# Interdiffusion of two counterions in an ion-exchange bead

> Two counterions A and B exchange in a bead that holds a fixed charge and no co-ions. With zero electric current, both ions diffuse with the single coefficient
> $$D=\frac{D_AD_B\,(z_A^2c_A+z_B^2c_B)}{z_A^2c_AD_A+z_B^2c_BD_B},$$
> which tends to the diffusivity of the scarcer ion as its concentration tends to zero.

The comments below take this statement phrase by phrase. Together they form its derivation.

## 1. On "counterions in a bead": what is assumed

The bead is a cation exchanger, treated as one homogeneous phase. Concentrations $c_A$, $c_B$ count moles per volume of the whole bead, and $D_A$, $D_B>0$ are the diffusivities of the single ions in that phase, not in water. The charge numbers $z_A$, $z_B$ are positive. The premises are:

1. Temperature $T$ is uniform, and fluxes are measured relative to a resin that neither swells nor carries a flow.
2. Activity coefficients are constant.
3. Each ion is driven by the gradient of its own electrochemical potential alone.
4. The fixed groups are negative, with a uniform and constant concentration $X>0$ in moles of elementary charge per volume.
5. There are no co-ions, no other counterions and no reactions within the bead.
6. The bead is locally neutral.
7. $D_A$ and $D_B$ are constants.

For an anion exchanger, reverse every charge and the potential. The formula for $D$ keeps its form because it contains squares of the charge numbers.

## 2. On "diffuse": where the field enters the flux

The electrochemical potential of ion $i$ is
$$\tilde\mu_i=\mu_i^\circ+RT\ln(\gamma_ic_i/c^\circ)+z_iF\varphi .$$
The Nernst–Einstein relation between mobility and diffusivity gives the flux
$$\mathbf J_i=-\frac{D_ic_i}{RT}\nabla\tilde\mu_i .$$
With $T$ and $\gamma_i$ uniform, $\nabla\tilde\mu_i=RT\,\nabla c_i/c_i+z_iF\nabla\varphi$. Define the dimensionless potential $\psi=F\varphi/RT$. Then
$$\mathbf J_i=-D_i\left(\nabla c_i+z_ic_i\nabla\psi\right).$$
This is the Nernst–Planck equation. The first term is the diffusion part of the flux, the second the migration part. The same $D_i$ stands before both, so no separate mobility appears in the result.

## 3. On "a fixed charge": one independent gradient

Neutrality without co-ions reads
$$z_Ac_A+z_Bc_B=X .$$
Since $X$ is uniform, taking the gradient gives
$$\nabla c_B=-\frac{z_A}{z_B}\nabla c_A .$$
The two ions therefore have opposite gradients. The sum $c_A+c_B$ is uniform if $z_A=z_B$. For unequal charges it is the sum of equivalents that stays uniform, not the sum of moles.

## 4. On "zero electric current": when it follows

The current density is $\mathbf i=F(z_A\mathbf J_A+z_B\mathbf J_B)$. Conservation of the two ions gives
$$\nabla\cdot\mathbf i=-F\frac{\partial}{\partial t}(z_Ac_A+z_Bc_B)=-F\frac{\partial X}{\partial t}=0 .$$
A vanishing divergence alone does not make $\mathbf i$ vanish. In a bead with spherical symmetry, however, $\mathbf i$ is radial and
$$\frac{1}{r^2}\frac{\partial}{\partial r}(r^2i)=0,\qquad i=\frac{K}{r^2}.$$
A finite current density at the centre requires $K=0$. Hence $i=0$ at every radius.

For another shape, insert the fluxes and the gradient relation of comment 3:
$$\mathbf i=-F\left[z_A(D_A-D_B)\nabla c_A+S\,\nabla\psi\right],\qquad S=z_A^2c_AD_A+z_B^2c_BD_B .$$
Neutrality makes $S$ a function of $c_A$ alone. It is positive, because $X>0$ requires at least one counterion to be present. Let $G(c_A)$ be a function with $G'=z_A(D_A-D_B)/S$, and set $\Phi=\psi+G$. Then $\mathbf i=-FS\nabla\Phi$.

Suppose that no current crosses the surface at any point. Multiply $\nabla\cdot(S\nabla\Phi)=0$ by $\Phi$ and integrate over the bead. The surface term of the integration by parts vanishes, which leaves
$$\int S\,|\nabla\Phi|^2\,dV=0 .$$
Since $S>0$, $\nabla\Phi=0$ and $\mathbf i=0$ throughout. In both cases
$$z_A\mathbf J_A+z_B\mathbf J_B=0 .$$

## 5. On the missing step: eliminating the field

Setting the bracket in $\mathbf i$ to zero gives
$$\nabla\psi=-\frac{z_A(D_A-D_B)}{S}\,\nabla c_A .$$
Insert this into the flux of A:
$$\mathbf J_A=-D_A\left[1-\frac{z_A^2c_A(D_A-D_B)}{S}\right]\nabla c_A
=-\frac{D_A}{S}\left[S-z_A^2c_AD_A+z_A^2c_AD_B\right]\nabla c_A .$$
In the last bracket the terms $z_A^2c_AD_A$ cancel. What remains is $D_B(z_A^2c_A+z_B^2c_B)$. Thus $\mathbf J_A=-D\nabla c_A$ with
$$D=\frac{D_AD_B\,(z_A^2c_A+z_B^2c_B)}{z_A^2c_AD_A+z_B^2c_BD_B}.$$

One power of $z_i$ comes from the force on the ion, the other from its contribution to the current. That is why the squares appear.

## 6. On "the single coefficient": why B has the same one

Zero current gives $\mathbf J_B=-(z_A/z_B)\mathbf J_A=(z_A/z_B)D\nabla c_A$. By comment 3, $(z_A/z_B)\nabla c_A=-\nabla c_B$. Therefore
$$\mathbf J_B=-D\nabla c_B .$$
The coefficient belongs to the pair and to the local composition. It is not an average assigned to one of the ions. Exchanging the labels A and B leaves the formula unchanged, as it must.

## 7. On the direction of the field

Let A be the faster ion, $D_A>D_B$. Then $\nabla\psi$ points against $\nabla c_A$, so the potential is lower where A is more concentrated. The electric force on a cation, proportional to $-\nabla\psi$, points toward the region rich in A. It opposes the diffusion of A, which runs out of that region, and assists the diffusion of B, which runs into it. The field thus slows the fast ion and speeds the slow one until their charge fluxes cancel. If $D_A=D_B$, the field vanishes and $D=D_A=D_B$.

## 8. On "the scarcer ion": the weights are crossed

Define the transport numbers
$$t_A=\frac{z_A^2c_AD_A}{S},\qquad t_B=\frac{z_B^2c_BD_B}{S},\qquad t_A+t_B=1 .$$
They are the shares of the two ions in the conductivity. The formula for $D$ becomes
$$D=t_B\,D_A+t_A\,D_B .$$
Each diffusivity is weighted by the transport number of the *other* ion. Since both weights lie between 0 and 1, $D$ lies between $D_A$ and $D_B$.

Now let $c_A\to0$. Neutrality keeps $c_B$ near $X/z_B$, so $t_A\to0$ and $D\to D_A$. Likewise $D\to D_B$ for $c_B\to0$. The reason can be read from the fluxes: the migration part of the scarce ion carries the factor $c_A$ and vanishes with it, while its diffusion part does not. The abundant ion adjusts its flux by migration in the field.

## 9. On "tends to": how scarce is scarce?

The exact distance from the limit is
$$D-D_A=t_A(D_B-D_A).$$
For $D$ to be close to $D_A$, the product $t_A|D_B-D_A|$ must be small compared with $D_A$. A small concentration share is therefore not the criterion: a fast ion can have a large $t_A$ at a small share.

For equal charges, $z_A=z_B$, let $y=c_A/(c_A+c_B)$. Then
$$D=\frac{D_AD_B}{yD_A+(1-y)D_B}.$$
Expanding about the two ends gives
$$\frac{D}{D_A}=1-y\left(\frac{D_A}{D_B}-1\right)+\dots\quad(y\to0),$$
$$\frac{D}{D_B}=1+(1-y)\left(1-\frac{D_B}{D_A}\right)+\dots\quad(y\to1).$$
For $D_A>D_B$ the first slope is larger than the second in magnitude by the factor $D_A/D_B$. The limit is approached more slowly, in relative terms, when the fast ion is the scarce one.

The ratio $D/D_A$ is plotted against the share $y$ for equal charges, with $D_A/D_B$ held fixed along each curve. All curves start at 1 and fall to $D_B/D_A$. The larger $D_A/D_B$ is, the steeper the initial fall, and the smaller the share at which $D$ is still close to $D_A$.

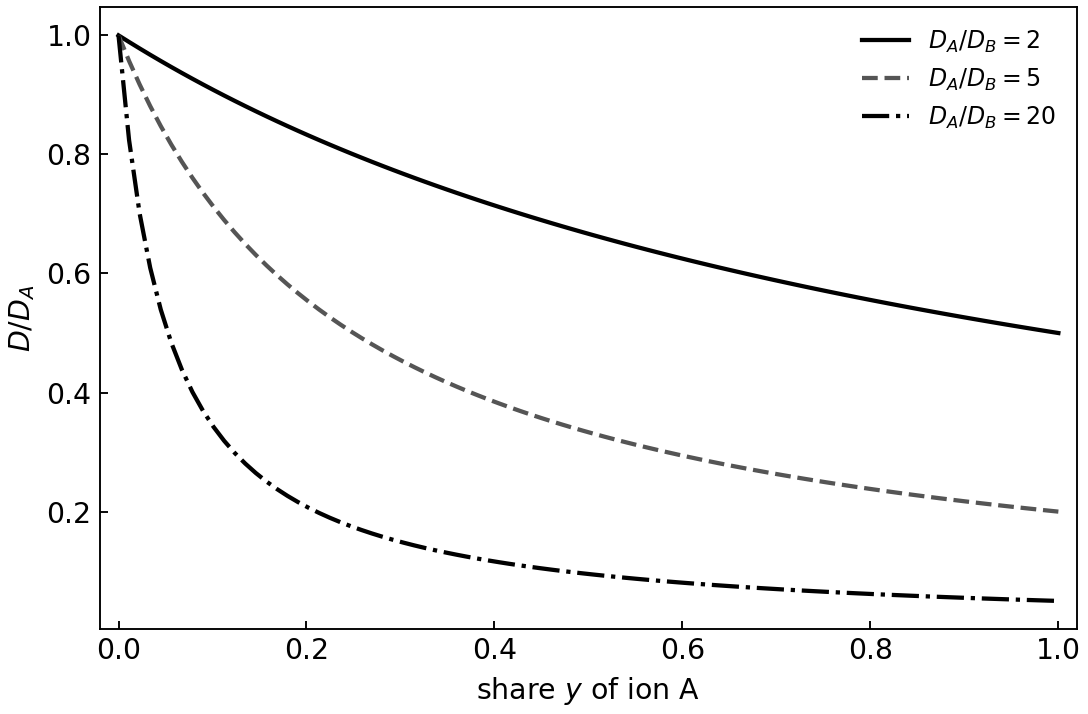

## 10. On the diffusion equation: keep $D$ inside the divergence

Conservation of A gives
$$\frac{\partial c_A}{\partial t}=\nabla\cdot(D\nabla c_A)=D\nabla^2c_A+\frac{dD}{dc_A}|\nabla c_A|^2 .$$
The derivative must be taken along the neutrality line, with $c_B=(X-z_Ac_A)/z_B$. On that line
$$z_A^2c_A+z_B^2c_B=z_BX+z_A(z_A-z_B)c_A,$$
$$S=z_BD_BX+z_A(z_AD_A-z_BD_B)c_A .$$
The quotient rule then gives
$$\frac{dD}{dc_A}=-\frac{D_AD_B\,(D_A-D_B)\,z_A^2z_BX}{S^2}.$$
The sign is fixed by $D_A-D_B$ at every composition. $D$ falls as the share of the faster ion rises, also for unequal charges. Replacing $\nabla\cdot(D\nabla c_A)$ by $D\nabla^2c_A$ drops a term that vanishes for $D_A=D_B$ or where the gradient is zero.

## 11. On the fixed charge again: what happens without it

Apply the same algebra to a binary salt solution with $X=0$. Take a cation A and an anion B with $z_B=-m$, $m>0$. Neutrality now fixes the ratio of concentrations, $z_Ac_A=mc_B$. The concentrations cancel from the formula:
$$D=\frac{(z_A+m)D_AD_B}{z_AD_A+mD_B}.$$
This coefficient does not depend on composition. In the bead, the fixed charge allows $c_A/c_B$ to vary, and this ratio is what makes $D$ vary.

## 12. On "locally neutral": a field without charge?

The field was found from zero current, not from Gauss's law. Gauss's law then states which charge density the field requires. For a uniform permittivity $\varepsilon$,
$$\rho=-\varepsilon\frac{RT}{F}\nabla^2\psi .$$
Neutrality is self-consistent where $|\rho|$ is small compared with $FX$.

For two monovalent ions, consider a radial profile whose share $y$ of ion A falls linearly outward with slope $-k$. Comment 5 gives
$$\frac{d\psi}{dr}=a,\qquad a=\frac{(D_A-D_B)k}{yD_A+(1-y)D_B}.$$
The denominator changes with radius at the rate $-(D_A-D_B)k$, hence $da/dr=a^2$. The Laplacian in spherical coordinates is therefore
$$\nabla^2\psi=\frac{da}{dr}+\frac{2a}{r}=a^2+\frac{2a}{r}.$$
This gives the ratio $\rho/(FX)$ at any radius $r>0$ of the profile.

## 13. On the use of the formula: hydrogen–sodium exchange

A strong-acid bead in the hydrogen form takes up sodium from water and releases hydrogen ions. Let A be H⁺ and B be Na⁺, both with charge number 1, and let $y$ be the hydrogen share. The bead is a model with these assumed parameters:

- $D_\mathrm{H}$ = 0.001 mm²/s and $D_\mathrm{Na}$ = 0.0002 mm²/s in the resin,
- fixed charge $X$ = 2000 mol/m³,
- relative permittivity 40.

The temperature is 298 K. The formula of comment 9 gives:

| Hydrogen share $y$ | $t_\mathrm{H}$ | $D$ in mm²/s | $D/D_\mathrm{Na}$ |
|---|---|---|---|
| 0.1 | 0.357 | 7.14 × 10⁻⁴ | 3.57 |
| 0.5 | 0.833 | 3.33 × 10⁻⁴ | 1.67 |
| 0.9 | 0.978 | 2.17 × 10⁻⁴ | 1.09 |

In the first row $D$ is closer to $D_\mathrm{H}$, in the last row closer to $D_\mathrm{Na}$.

Take the last composition at a radius of 0.25 mm, where the hydrogen share falls linearly outward by 5 per mm. The potential gradient is
$$\frac{d\varphi}{dr}=\frac{RT}{F}\,\frac{(D_\mathrm{H}-D_\mathrm{Na})k}{yD_\mathrm{H}+(1-y)D_\mathrm{Na}},$$
which amounts to 112 V/m. The potential rises toward the sodium-rich outside. The radial fluxes, counted positive outward, are:

| Ion | Diffusion part, mol/(m² s) | Migration part, mol/(m² s) | Sum, mol/(m² s) |
|---|---|---|---|
| H⁺ | 0.0100 | −0.00783 | 0.00217 |
| Na⁺ | −0.00200 | −1.74 × 10⁻⁴ | −0.00217 |

The sums are equal and opposite, as zero current requires. The hydrogen sum also equals $DXk$ with the $D$ of the table. Migration opposes the diffusion of hydrogen and assists that of sodium.

By comment 12, the charge density behind this field has the magnitude 2.5 × 10⁻¹² relative to the fixed charge density $FX$, so the neutrality premise is self-consistent at this point of the model bead. There, the exchange coefficient is 1.09 times the sodium diffusivity and 0.217 times the hydrogen diffusivity: the scarcer ion, sodium, largely sets the pace.